Hydrogen-terminated silicon is useful because the hydrogen keeps oxygen off. When such a surface is heated in dilute oxygen, the usual record of its decline is the amount of oxide. But a site can lose its protection well before it oxidises, so it matters how many sites are bare at a given moment. That hidden population also explains why oxidation can speed up before it slows down.

The curves below come from a rate model of Si(100) at 700 K in 10⁻⁷ Torr of oxygen. Surface silicon atoms sit in pairs, called dimers. Each dimer first loses its two hydrogen atoms as H₂, then takes up one O₂ molecule, and no dimer influences another. The two rate constants are rough typical values.

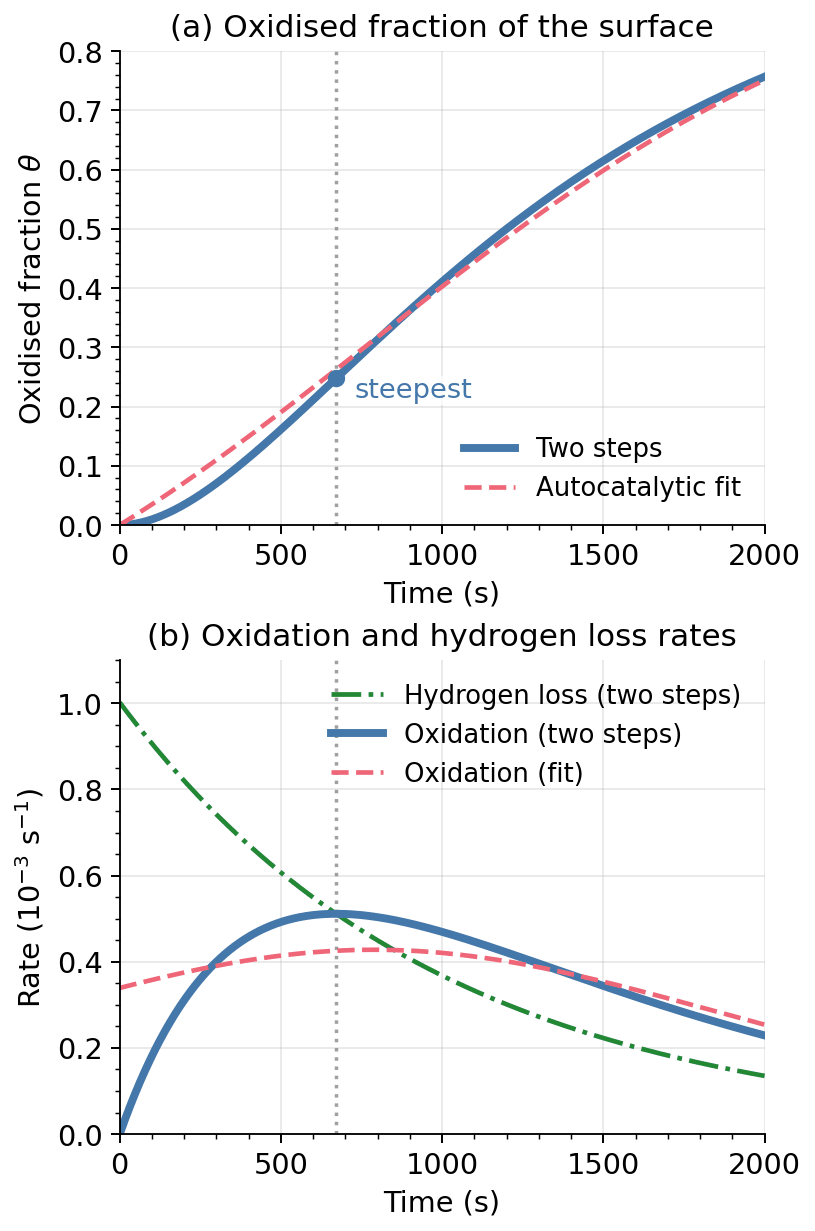

In panel (b), the green curve is the flow of dimers into the bare state and the thick blue curve is the flow out. While green lies above blue, bare dimers accumulate. Each has the same chance per second of oxidising, so the blue rate climbs with their number. Once the curves have crossed, the bare population shrinks and oxidation slows. The crossing therefore has to sit exactly at the top of the blue curve, and it produces the steepest point in panel (a).

**How much is bare at that moment?** The green rate is proportional to the hydrogen still present. Its height at the crossing, divided by its height at time zero, gives a hydrogenated fraction of about 0.51. Subtract this and the oxidised fraction at the blue dot in panel (a) from 1, and about 0.24 remains. Nearly a quarter of the surface is neither protected nor oxidised. Someone judging the hydrogen layer by the oxide alone would underestimate its loss by about a factor of two.

The same reading yields a rate constant. Dividing the height of the crossing by 0.24 gives about $2.1\times10^{-3}\ \mathrm{s^{-1}}$ for the oxidation of a bare dimer, roughly twice the constant for hydrogen loss, which is the green curve's starting height.

**The oxide curve cannot say which constant belongs to which step.** Exchange the two, so that hydrogen leaves quickly and oxygen arrives slowly, and the total waiting time for the two steps has the same distribution. The thick blue curves in both panels would stay exactly where they are. At the dotted line, however, the bare and hydrogenated fractions would trade places, leaving about half the surface bare. For anyone worried about contamination of reactive sites, those are very different surfaces. Following the hydrogen as well as the oxide tells them apart.

**The S shape fades when one step becomes much faster than the other.** Raise the oxygen pressure tenfold, with the sticking probability unchanged, and bare dimers oxidise ten times faster. The model's steepest point then moves to about 150 s, when only a tenth of the surface is oxidised. At still higher pressure, oxidation simply follows hydrogen loss, and the slow start becomes hard to see. A very low pressure hides it too: the hydrogen is gone before much oxide has formed, and the bare surface then oxidises at a steadily falling rate.

This matters when a mechanism is inferred from a curve. The dashed fit assumes that existing oxide speeds up further oxidation, and in panel (a) it follows the two-step result fairly closely. The rates in panel (b) separate the two most clearly at the left edge: the fit starts with a finite rate, whereas the two-step process must first make bare sites. Using that difference in an experiment requires a surface with almost no bare sites at the start. Hydrogen hopping between dimers, which the model leaves out, can also change the early rise. And a start from zero rate does not by itself rule out feedback, since oxide spreading outward from tiny seeds can begin that way too.